# Time saving of two-sided isolation diffusion

A phosphorus sinker isolates neighbouring islands of a p-type silicon layer once it is n-type through the whole depth of the layer. The phosphorus can enter from the top face, or from both faces at once if a phosphorus pattern is buried beneath the layer. With equal, constant sources, the second arrangement needs less than one quarter of the time of the first. The derivation below proves this inequality and bounds the distance from one quarter.

## 1. Premises and closing criterion

The layer occupies $0<x<h$, with $x$ measured downward from its top face. The premises are:

1. Phosphorus spreads in one dimension, with a diffusivity $D$ that depends on neither concentration, position nor time. Its concentration $N(x,t)$ obeys
$$\frac{\partial N}{\partial t}=D\,\frac{\partial^2N}{\partial x^2}.$$
2. The layer contains no phosphorus at $t=0$.
3. Each source holds the face it touches at the concentration $N_0$ for all $t>0$.
4. The acceptor concentration $N_B$ is uniform and does not change, with $0<N_B<N_0$. All dopants count as ionised, so the material is n-type where $N>N_B$.

Two arrangements are compared.

* **Single source.** The source is at $x=0$. Below $x=h$ the silicon continues to great depth, modelled as infinite, with the same $D$ and no phosphorus at the start. This substrate is n-type through other donors, which are taken as immobile and are not counted in $N$.
* **Two sources.** The faces $x=0$ and $x=h$ are both held at $N_0$.

Isolation closes at the first time when $N\ge N_B$ everywhere in the layer. The lowest concentration in the layer therefore sets the time. The ratio
$$r=\frac{N_B}{N_0},\qquad 0<r<1,$$
is the one doping parameter that will enter.

## 2. Closing time with a single source

The single-source problem contains no length other than $x$ and $\sqrt{Dt}$ until the criterion is applied. Try $N=N_0f(\eta)$ with $\eta=x/(2\sqrt{Dt})$. The chain rule gives
$$\frac{\partial N}{\partial t}=-\frac{\eta}{2t}N_0f'(\eta),\qquad \frac{\partial^2N}{\partial x^2}=\frac{1}{4Dt}N_0f''(\eta).$$
The diffusion equation becomes $f''=-2\eta f'$, whence $f'=-Ce^{-\eta^2}$. The conditions $f(0)=1$ and $f(\infty)=0$ require $C\int_0^\infty e^{-s^2}ds=1$, so $C=2/\sqrt\pi$. Therefore
$$N_1(x,t)=N_0\,\mathrm{erfc}\!\left(\frac{x}{2\sqrt{Dt}}\right),\qquad \mathrm{erfc}\,z=\frac{2}{\sqrt\pi}\int_z^\infty e^{-s^2}ds.$$

Because erfc decreases, $N_1$ falls with depth and rises with time. Its lowest value in the layer is at $x=h$, and the closing time $t_1$ follows from
$$\mathrm{erfc}\,u_1=r,\qquad u_1=\frac{h}{2\sqrt{Dt_1}},\qquad t_1=\frac{h^2}{4Du_1^2}.$$

## 3. Concentration between two sources

Adding the profiles of two separate sources gives
$$N_0\left[\mathrm{erfc}\frac{x}{2\sqrt{Dt}}+\mathrm{erfc}\frac{h-x}{2\sqrt{Dt}}\right].$$
This sum satisfies the diffusion equation, but at each face it exceeds $N_0$ by $N_0\,\mathrm{erfc}[h/(2\sqrt{Dt})]$. Subtracting the profiles of image sources one thickness farther away removes this excess and leaves a smaller one of opposite sign. Repeating the correction gives
$$N_2(x,t)=N_0\sum_{n=0}^{\infty}(-1)^n\left[\mathrm{erfc}\frac{nh+x}{2\sqrt{Dt}}+\mathrm{erfc}\frac{(n+1)h-x}{2\sqrt{Dt}}\right].$$

Each requirement can be checked.

**Diffusion equation.** Every term is the single-source solution, shifted or reflected in $x$. Both operations preserve the diffusion equation. For $t>0$ the terms and their derivatives fall off with $n$ as Gaussians times powers of $n$, so the series may be differentiated term by term.

**Faces.** Write $E_n=\mathrm{erfc}[nh/(2\sqrt{Dt})]$. At either face the sum is
$$(E_0+E_1)-(E_1+E_2)+(E_2+E_3)-\dots=E_0=1.$$

**Initial state.** The brackets are positive and decrease with $n$. The alternating sum therefore lies between zero and its first bracket. For $0<x<h$ that bracket tends to zero as $t\to0$, so $N_2$ does too. The same bound shows $0\le N_2\le2N_0$.

**Uniqueness.** Let $w$ be the difference of two solutions. It vanishes at both faces, and $\int_0^hw^2dx\to0$ as $t\to0$. Integration by parts gives
$$\frac{d}{dt}\int_0^hw^2dx=2D\int_0^hw\frac{\partial^2w}{\partial x^2}dx=-2D\int_0^h\left(\frac{\partial w}{\partial x}\right)^2dx\le0.$$
The integral of $w^2$ cannot grow from zero, so $w=0$.

## 4. The lowest concentration is at the midplane

For any delay $\tau>0$, consider
$$w(x,t)=N_2(x,t+\tau)-N_2(x,t).$$
This function obeys the diffusion equation, vanishes at both faces and starts from $N_2(x,\tau)\ge0$, which is not zero throughout the layer. By the maximum principle for bounded solutions of the diffusion equation, $w>0$ inside the layer for $t>0$. Hence $N_2$ increases strictly with time at every interior point.

It follows that
$$\frac{\partial^2N_2}{\partial x^2}=\frac1D\frac{\partial N_2}{\partial t}\ge0,$$
so the profile is convex in $x$. It is also symmetric, $N_2(x,t)=N_2(h-x,t)$. The midplane is halfway between $x$ and $h-x$, and convexity gives
$$N_2\!\left(\frac h2,t\right)\le\frac{N_2(x,t)+N_2(h-x,t)}2=N_2(x,t).$$
Isolation therefore closes when the midplane concentration reaches $N_B$.

At $x=h/2$ the two terms in each bracket are equal. With
$$v=\frac{h}{4\sqrt{Dt}},$$
the midplane concentration is
$$\frac{N_2(h/2,t)}{N_0}=S(v)=2\sum_{n=0}^{\infty}(-1)^n\,\mathrm{erfc}[(2n+1)v].$$

## 5. A second form of the midplane concentration

The same problem can be solved by a sine series, which checks the images independently. The deficit $N_0-N_2$ vanishes at both faces and starts at $N_0$. Its sine coefficients at the start are
$$\frac{2N_0}{h}\int_0^h\sin\frac{m\pi x}{h}\,dx=\frac{2N_0}{m\pi}[1-(-1)^m],$$
which is $4N_0/(m\pi)$ for odd $m$ and zero for even $m$. Each sine component decays as $\exp(-m^2\pi^2Dt/h^2)$. The uniqueness argument applies, since the sine series approaches its initial value in mean square. At the midplane, $\sin[(2k+1)\pi/2]=(-1)^k$, so
$$S=1-\frac4\pi\sum_{k=0}^{\infty}\frac{(-1)^k}{2k+1}\exp\!\left[-\frac{(2k+1)^2\pi^2Dt}{h^2}\right].$$

As $t\to\infty$, $S$ tends to 1. As $t\to0$, the image form gives $S\to0$. Together with the strict increase in time, this means that $S=r$ has exactly one solution for every $0<r<1$. Call its time $t_*$ and its argument $v_*$:
$$S(v_*)=r,\qquad t_*=\frac{h^2}{16Dv_*^2}.$$

## 6. The leading-order closing time

The terms of the image series decrease with $n$ and alternate in sign. Hence
$$2\,\mathrm{erfc}\,v-2\,\mathrm{erfc}(3v)<S(v)<2\,\mathrm{erfc}\,v.$$
Keeping the first term gives the leading-order condition
$$2N_0\,\mathrm{erfc}\!\left(\frac{h}{4\sqrt{Dt_2}}\right)=N_B,$$
or, equivalently,
$$\mathrm{erfc}\,v_2=\frac r2,\qquad t_2=\frac{h^2}{16Dv_2^2}.$$

To bound the omitted terms, substitute $s=z+q$ in the integral for erfc:
$$\mathrm{erfc}\,z=e^{-z^2}G(z),\qquad G(z)=\frac{2}{\sqrt\pi}\int_0^\infty e^{-q^2-2zq}\,dq.$$
The function $G$ decreases with $z$, so for $v>0$
$$\frac{\mathrm{erfc}(3v)}{\mathrm{erfc}\,v}=e^{-8v^2}\frac{G(3v)}{G(v)}<e^{-8v^2}.$$
At the time $t_2$ the midplane concentration therefore satisfies
$$N_B\left(1-e^{-8v_2^2}\right)<N_2\!\left(\frac h2,t_2\right)<N_B.$$
The leading-order time is early, and this inequality limits the concentration still missing.

## 7. Why the time ratio is below one quarter

Dividing the two closing times gives
$$\frac{t_2}{t_1}=\frac14\left(\frac{u_1}{v_2}\right)^2.$$
The thickness and the diffusivity cancel. Since $\mathrm{erfc}\,v_2=r/2<r=\mathrm{erfc}\,u_1$ and erfc decreases, $v_2>u_1$. The leading-order ratio is therefore below one quarter.

The full series gives the same conclusion. Write $e_n=\mathrm{erfc}[(2n+1)v]$ and $d_n=e_n-e_{n+1}$. Then
$$S(v)-\mathrm{erfc}\,v=e_0-2e_1+2e_2-\dots=d_0-d_1+d_2-\dots.$$
Each difference is an integral over an interval of the same width $2v$:
$$d_n=\frac{2}{\sqrt\pi}\int_{(2n+1)v}^{(2n+3)v}e^{-s^2}ds.$$
The integrand falls with $s$, so the $d_n$ are positive and decrease with $n$. Their alternating sum is positive, and $S(v)>\mathrm{erfc}\,v$.

At $v=u_1$ this gives $S(u_1)>r=S(v_*)$. At $v=v_2$ the upper bound of Section 6 gives $S(v_2)<r=S(v_*)$. Since $S$ increases with time, it decreases with $v$. Therefore
$$u_1<v_*<v_2,\qquad t_2<t_*<\frac{t_1}{4}.$$

## 8. How far below one quarter

The two leading conditions give $\mathrm{erfc}\,v_2/\mathrm{erfc}\,u_1=1/2$. In terms of $G$,
$$\frac12=e^{-(v_2^2-u_1^2)}\frac{G(v_2)}{G(u_1)}<e^{-(v_2^2-u_1^2)},$$
because $v_2>u_1$ and $G$ decreases. Taking logarithms yields $v_2^2-u_1^2<\ln2$. Inserting this into the ratio completes a chain of bounds:
$$\boxed{\frac14\,\frac{u_1^2}{u_1^2+\ln2}<\frac{t_2}{t_1}<\frac{t_*}{t_1}<\frac14}$$

When $r\to0$, $u_1\to\infty$ and the lower bound tends to one quarter. Both two-source ratios then approach one quarter from below. The relative shortfall from one quarter is smaller than $\ln2/(u_1^2+\ln2)$. The fraction of time saved exceeds three quarters.

The full ratio $t_*/t_1$ and the leading-order ratio $t_2/t_1$ almost coincide, and both fall farther below one quarter as $r$ grows. They are plotted against $r=N_B/N_0$ together with the lower bound and the limit of one quarter; no other parameter has to be fixed, because $h$ and $D$ cancel. At small $r$ the lower bound runs close beneath the two ratios.

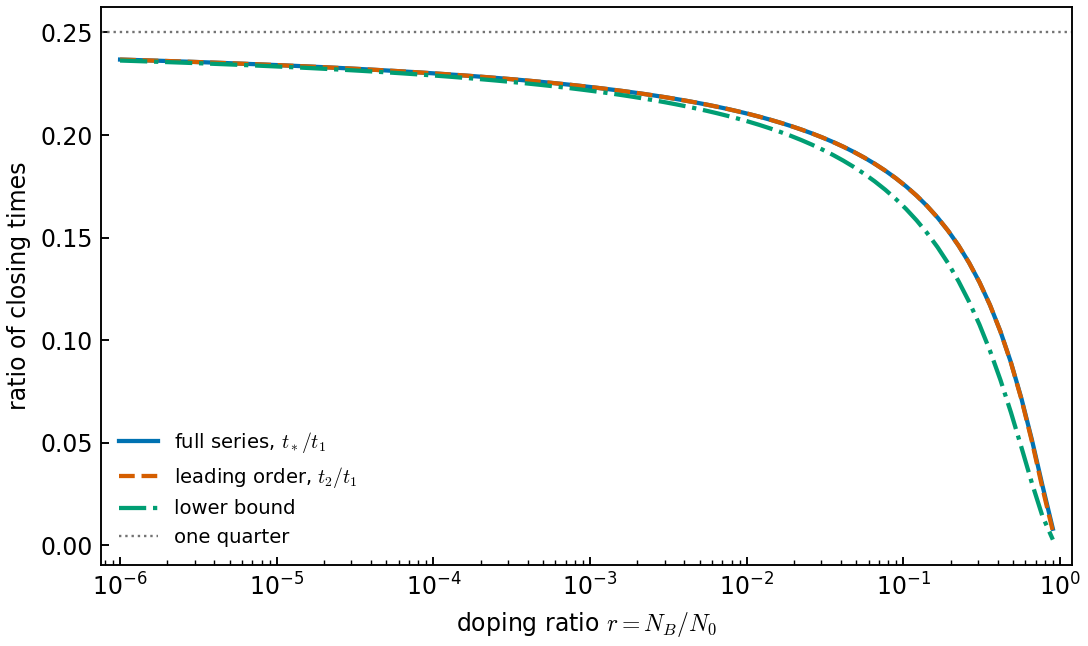

## 9. Where the quarter and the shortfall come from

Suppose that the single-source layer ended at an impermeable face at $x=h$. Its concentration would then have zero slope there. A two-source layer of thickness $2h$ has zero slope at its midplane by symmetry, so its upper half solves exactly this problem. The argument $v_*$ depends on $r$ alone, and $t_*$ scales as the square of the thickness. The impermeable layer would therefore close at
$$t_{\mathrm r}=4t_*,$$
and two-sided diffusion would take exactly one quarter of its time.

The single source considered here instead supplies a permeable substrate. The phosphorus flux leaving the layer at its lower face is
$$-D\left.\frac{\partial N_1}{\partial x}\right|_{x=h}=N_0\sqrt{\frac{D}{\pi t}}\,e^{-h^2/(4Dt)}>0.$$
This outflow separates the two single-source problems. It delays closing from $4t_*$ to $t_1>4t_*$, and so brings the ratio below one quarter.

The same result can be read from the junction positions. At time $t_2$, one source acting alone in continuing silicon would have its junction at
$$x_j=2u_1\sqrt{Dt_2}=\frac h2\,\frac{u_1}{v_2}<\frac h2.$$
Two such separately calculated junctions would still be apart by
$$h-2x_j=h\left(1-\frac{u_1}{v_2}\right).$$
The gap closes because the concentrations add. At leading order each source contributes $N_B/2$ at the midplane. A recipe that waits for each separate junction to reach $h/2$ would run for $t_1/4$, which is longer than the two-source layer requires.

## 10. Illustration: phosphorus sinkers in a p-type silicon layer

Take a model layer of thickness 15 µm with an acceptor concentration of 10¹⁵ cm$^{-3}$. The source concentration is assumed to be 10¹⁹ cm$^{-3}$, and the phosphorus diffusivity at the drive-in temperature is assumed to be 10⁻¹² cm$^2$/s. These values give $r=$ 1.00 × 10⁻⁴.

The single-source condition $\mathrm{erfc}\,u_1=r$ gives $u_1=$ 2.751. The two-source condition $\mathrm{erfc}\,v_2=r/2$ gives $v_2=$ 2.868. The formulas for the times and positions then yield:

| Quantity | Model result |
|---|---|
| Single-source closing time $t_1$ | 20.6 hours |
| One quarter of that time, $t_1/4$ | 5.16 hours |
| Two-source closing time $t_2$ | 4.75 hours |
| Time saved, $t_1-t_2$ | 15.9 hours |
| Ratio $t_2/t_1$ | 0.230 |
| Lower bound on the ratio | 0.229 |
| Separate junction depth $x_j$ at $t_2$ | 7.19 µm |
| Gap $h-2x_j$ closed by addition | 0.610 µm |

The fraction of $N_B$ still missing at the midplane at $t_2$ is below $e^{-8v_2^2}=$ 2.67 × 10⁻²⁹. For this model layer, sinkers driven from both faces meet after 4.75 hours, against 20.6 hours for a sinker driven from the top alone.